# Knee walkout and RF output power: one harmonic, two line segments

**The model.** A model SiN-passivated GaN HEMT has an output characteristic made of two straight segments at full gate drive: a rise $i=v/R_\text{on}$ up to the knee, then a plateau at $I_\text{max}$. The knee voltage is therefore $V_k=R_\text{on}I_\text{max}$. The gate can set any current in the region

$$0\le i\le \min(v/R_\text{on},\,I_\text{max}).$$

The drain bias $V_D$ is fixed, and the drain voltage may swing up to $2V_D$ without breakdown. The load is a resistance $R_L$ at the signal frequency. Class A here means a sinusoidal current that is never clipped. With amplitude $I_1$ and quiescent current $I_q\ge I_1$,

$$i=I_q+I_1\cos\theta,\qquad v=V_D-R_LI_1\cos\theta .$$

The mean power delivered to the load is $P=R_LI_1^2/2$.

## Step 1: find the best load

**Predict:** should the current use the whole range from 0 to $I_\text{max}$, even though a higher peak current raises the lowest usable voltage?

At given $I_1$, the choice $I_q=I_1$ gives the lowest peak current, $2I_1$, and so leaves the most room for voltage swing. The tightest point of the cycle is $\theta=0$, where the condition $v\ge R_\text{on}i$ reads

$$R_LI_1\le V_D-2R_\text{on}I_1 .$$

Using all of this swing gives

$$P=\tfrac12 I_1(V_D-2R_\text{on}I_1),\qquad \frac{dP}{dI_1}=\tfrac12(V_D-4R_\text{on}I_1).$$

For $V_k<V_D/2$ the slope is positive all the way to $I_1=I_\text{max}/2$. The answer is yes: the full current range is best, and

$$R_L=\frac{2(V_D-V_k)}{I_\text{max}},\qquad P_\text{out}=\frac{I_\text{max}(V_D-V_k)}{4}.$$

## Step 2: let the current collapse

Trapped charge is taken as constant over an RF cycle. It lowers the plateau by a fraction $\delta$ and raises the on-resistance by a fraction $r$:

$$I'_\text{max}=(1-\delta)I_\text{max},\qquad R'_\text{on}=(1+r)R_\text{on}.$$

Define $\Delta I=I_\text{max}-I'_\text{max}$ and $\Delta V_k=V'_k-V_k$, so that a positive $\Delta I$ is a loss of current and a positive $\Delta V_k$ is a walkout to higher voltage.

**Predict:** does every rise in on-resistance push the knee outwards?

The new knee is the product of the new resistance and the new plateau current:

$$V'_k=(1-\delta)(1+r)V_k,\qquad \Delta V_k=\big[(1-\delta)(1+r)-1\big]V_k .$$

So the answer is no. Walkout requires $r>\delta/(1-\delta)$, because the lower plateau by itself pulls the knee inwards. For a collapse of 5 percent, the threshold is $r$ = 5.26 percent.

## Step 3: compare the powers

Reset the quiescent current to $I'_\text{max}/2$ and re-optimise the load. If $V'_k<V_D/2$ as well, Step 1 applies again, and the power ratio is

$$\frac{P'_\text{out}}{P_\text{out}}=(1-\delta)\,\frac{V_D-(1-\delta)(1+r)V_k}{V_D-V_k}.$$

**Predict:** what do you get on writing this in terms of $\Delta I$ and $\Delta V_k$?

$$\boxed{\frac{P'_\text{out}}{P_\text{out}}=\left(1-\frac{\Delta I}{I_\text{max}}\right)\left(1-\frac{\Delta V_k}{V_D-V_k}\right)}$$

**The general statement.** Take any knee point $(V_k,I_\text{max})$ for which the best load line runs from that point to zero current, inside the allowed region. The current amplitude is $I_\text{max}/2$ and the voltage amplitude is $V_D-V_k$. Half their product is $I_\text{max}(V_D-V_k)/4$, and the ratio of two such powers is the boxed formula. The two-segment model agrees with it exactly; its added content is the expression for $\Delta V_k$.

## Step 4: put in numbers

Assumed model values are $V_D$ = 28 V, $I_\text{max}$ = 1 A, $R_\text{on}$ = 4 Ω and $r$ = 30 percent. The collapse is $\delta$ = 5 percent.

| Quantity | Before | After |
|---|---:|---:|
| Plateau current (A) | 1 | 0.950 |
| On-resistance (Ω) | 4 | 5.20 |
| Knee voltage (V) | 4 | 4.94 |
| Best load (Ω) | 48.00 | 48.55 |
| Output power (W) | 6.000 | 5.477 |

Both knee voltages lie below $V_D/2$. The table gives a power ratio of 0.9128. The boxed formula, with a current factor of 0.9500 and a knee factor of 0.9608, gives 0.9128.

**Predict:** which factor costs more?

In decibels the losses add: 0.223 dB from the current and 0.174 dB from the knee, or 0.396 dB in total. The current costs more at these values.

How large must the rise in on-resistance be before the knee costs as much as the current? The plot shows the two losses against $r$, with the load re-optimised at each point and $\delta$ = 5 percent, $V_D$ = 28 V, $I_\text{max}$ = 1 A and $R_\text{on}$ = 4 Ω held fixed. The curves cross at $r$ = 36.8 percent, while below the walkout threshold of 5.26 percent the knee loss is negative, a small gain.

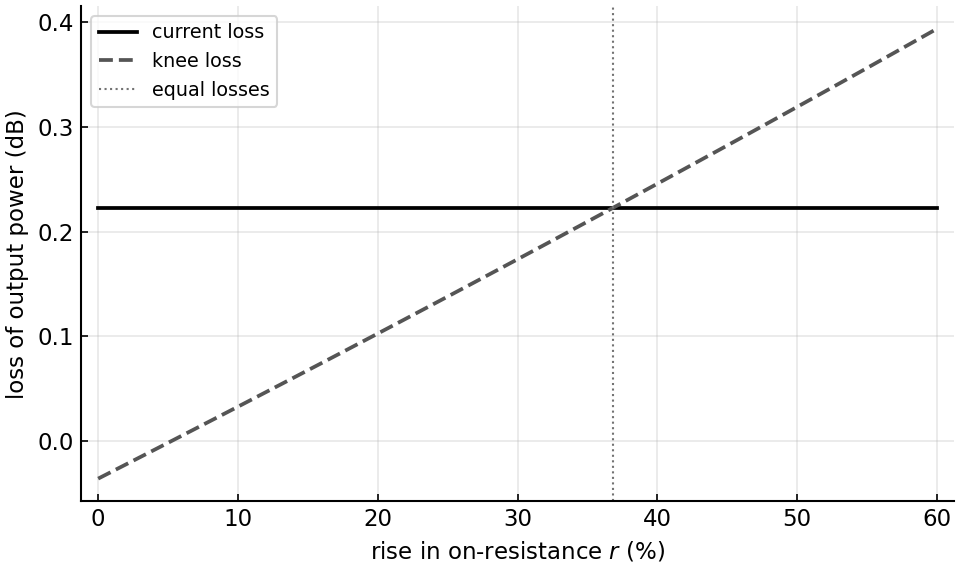

## Step 5: keep the old load

**Predict:** what changes if $R_L$ stays at its old value while the quiescent current is still reset?

The current amplitude can reach $I'_\text{max}/2$ if the voltage minimum stays above the new knee:

$$V_D-(1-\delta)(V_D-V_k)>V'_k\quad\Longleftrightarrow\quad \Delta V_k<\delta(V_D-V_k).$$

Here $\Delta V_k$ = 0.940 V lies below the limit of 1.20 V. With $R_L$ unchanged, the power scales as the current squared, so the ratio is $(1-\delta)^2$ = 0.9025. Re-optimising raises the load resistance, uses the remaining voltage swing and recovers the difference between this ratio and the boxed one.